# Three-loop form factors from hydrogen 1S and 2P data

An electron of mass $m$ is bound to a static point charge $Ze$. Formulas use $\hbar=c=1$ and $q^2=-\mathbf q^2$ for static exchange; $F_1'$ is the derivative with respect to $q^2$. Terms of order $(Z\alpha)^4$ are kept. At three loops, define coefficients $s,f,v$ by

$$m^2F_1'(0)=\left(\tfrac{\alpha}{\pi}\right)^3 s,\qquad F_2(0)=\left(\tfrac{\alpha}{\pi}\right)^3 f,$$

and let vacuum polarisation multiply the Coulomb potential by $1-(\alpha/\pi)^3 v\,\mathbf q^2/(4m^2)$.

## Build the forward map

**Predict:** which of the three coefficients can shift a P level?

The slope and the polarisation term each cancel the $1/\mathbf q^2$ of the Coulomb potential, leaving contact potentials. The anomalous moment adds, with $V=-Z\alpha/r$,

$$\delta H=F_2(0)\left[\frac{\nabla^2V}{4m^2}+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{2m^2}\right].$$

Its first part is also a contact term. Together the contact terms are

$$\left(\tfrac{\alpha}{\pi}\right)^3\frac{\pi Z\alpha}{m^2}(4s+f+v)\,\delta^3(\mathbf r).$$

For S states $|\psi(0)|^2=(Z\alpha m)^3/(\pi n^3)$. For $l>0$ the contact terms vanish, and the spin-orbit part needs

$$\left\langle r^{-3}\right\rangle=\frac{(Z\alpha m)^3}{n^3\,l(l+\frac12)(l+1)},\qquad \boldsymbol\sigma\cdot\mathbf L=-(\kappa+1),$$

where $\kappa=l$ for $j=l-\frac12$ and $\kappa=-(l+1)$ for $j=l+\frac12$. Hence

$$\Delta E=\left(\tfrac{\alpha}{\pi}\right)^3\frac{m(Z\alpha)^4}{n^3}\left\{(4s+f+v)\,\delta_{l0}-\frac{f\,(1-\delta_{l0})}{\kappa(2l+1)}\right\}.$$

So $f$ alone shifts a P level, and $C_{40}(S)=4s+f+v$.

## Try the bracket at two loops

With $(\alpha/\pi)^2$ in place of $(\alpha/\pi)^3$, the same bracket is $B_{40}(S)=4s_2+f_2+v_2$. The known two-loop coefficients are

$$s_2=-\frac{4819}{5184}-\frac{49\pi^2}{432}+\frac{\pi^2}{2}\ln2-\frac34\zeta(3),$$

$$f_2=\frac{197}{144}+\frac{\pi^2}{12}-\frac{\pi^2}{2}\ln2+\frac34\zeta(3),\qquad v_2=-\frac{82}{81}.$$

**Predict:** what is the total coefficient of $\pi^2\ln2$?

It is $4\cdot\frac12-\frac12=\frac32$. Collecting the other terms likewise gives

$$B_{40}(S)=\frac{3\pi^2}{2}\ln2-\frac{10\pi^2}{27}-\frac{2179}{648}-\frac94\zeta(3),$$

which equals 0.538941.

## Read the three-loop data

The following frequencies for $Z=1$ were made for this exercise and rounded to whole hertz. Each is the three-loop part at order $(Z\alpha)^4$.

| Datum | Value / Hz |
|---|---|
| Total 1S shift, $D_S$ | 1833 |
| Splitting $2P_{3/2}-2P_{1/2}$, $D_F$ | 324 |
| Polarisation part of the 1S shift, $D_P$ | −6370 |

Each value has a stated standard uncertainty of 1 Hz, rounding included. The errors are taken as independent.

**Predict:** could more S and P levels replace $D_P$?

No. Every S level contains the same sum $4s+f+v$, and every level with $l>0$ contains $f$ alone. Level shifts of this form therefore fix $f$ and $4s+v$, but cannot separate $s$ from $v$.

## Invert

Restoring $c$ and $h$, the frequency scale is

$$K=\frac{mc^2}{h}\left(\tfrac{\alpha}{\pi}\right)^3\alpha^4,$$

or 4391.2 Hz. Its uncertainty is left out of the error budget.

**Predict:** what multiplies $f$ in the 2P splitting?

The two levels have $\kappa=-2$ and $\kappa=1$, so the factor is $\frac18(\frac16+\frac13)=\frac1{16}$. The data equations are

$$D_S=K(4s+f+v),\qquad D_F=\frac{Kf}{16},\qquad D_P=Kv,$$

with the solution

$$f=\frac{16D_F}{K},\qquad v=\frac{D_P}{K},\qquad s=\frac{D_S-D_P-16D_F}{4K}.$$

## Carry the errors through

**Predict:** which datum dominates the uncertainty of $s$?

The solution is linear in the data, so independent errors give

$$u_s^2=\frac{u_S^2+u_P^2+16^2u_F^2}{16K^2},\qquad u_f=\frac{16u_F}{K},\qquad u_v=\frac{u_P}{K}.$$

With equal data uncertainties, the splitting supplies 99.2 per cent of the variance of $s$.

| Coefficient | Inferred value | Standard uncertainty |
|---|---|---|
| $s$ | 0.1719 | 0.0009 |
| $f$ | 1.1805 | 0.0036 |
| $v$ | -1.45063 | 0.00023 |

**Predict:** can these uncertainties be combined as independent ones to find that of $C_{40}$?

They cannot, because the coefficients share data:

$$\operatorname{cov}(s,f)=-\frac{64u_F^2}{K^2},\qquad \operatorname{cov}(s,v)=-\frac{u_P^2}{4K^2},\qquad \operatorname{cov}(f,v)=0.$$

The correlation coefficient of $s$ and $f$ is -0.996. An error that raises $f$ lowers $4s$ by the same amount. In the sum, $D_F$ and $D_P$ cancel:

$$C_{40}(S)=4s+f+v=\frac{D_S}{K},\qquad u_C=\frac{u_S}{K}.$$

The data give $C_{40}(S)$ = 0.41743 with standard uncertainty 0.00023. Dropping the covariances would give 0.00517 instead.

The correct uncertainty of $C_{40}(S)$ stays flat as the splitting uncertainty $u_F$ grows, whereas $u_s$ leaves a floor at small $u_F$ and then rises in proportion to it. Dropping the covariances makes the uncertainty of the sum rise as well, although $D_F$ cancels from it. The curves show these standard uncertainties against $u_F$, with $u_S$ and $u_P$ both held at 1 Hz.

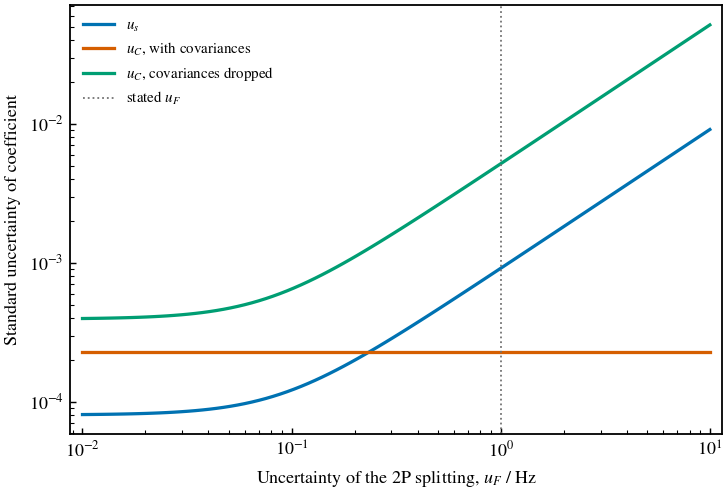

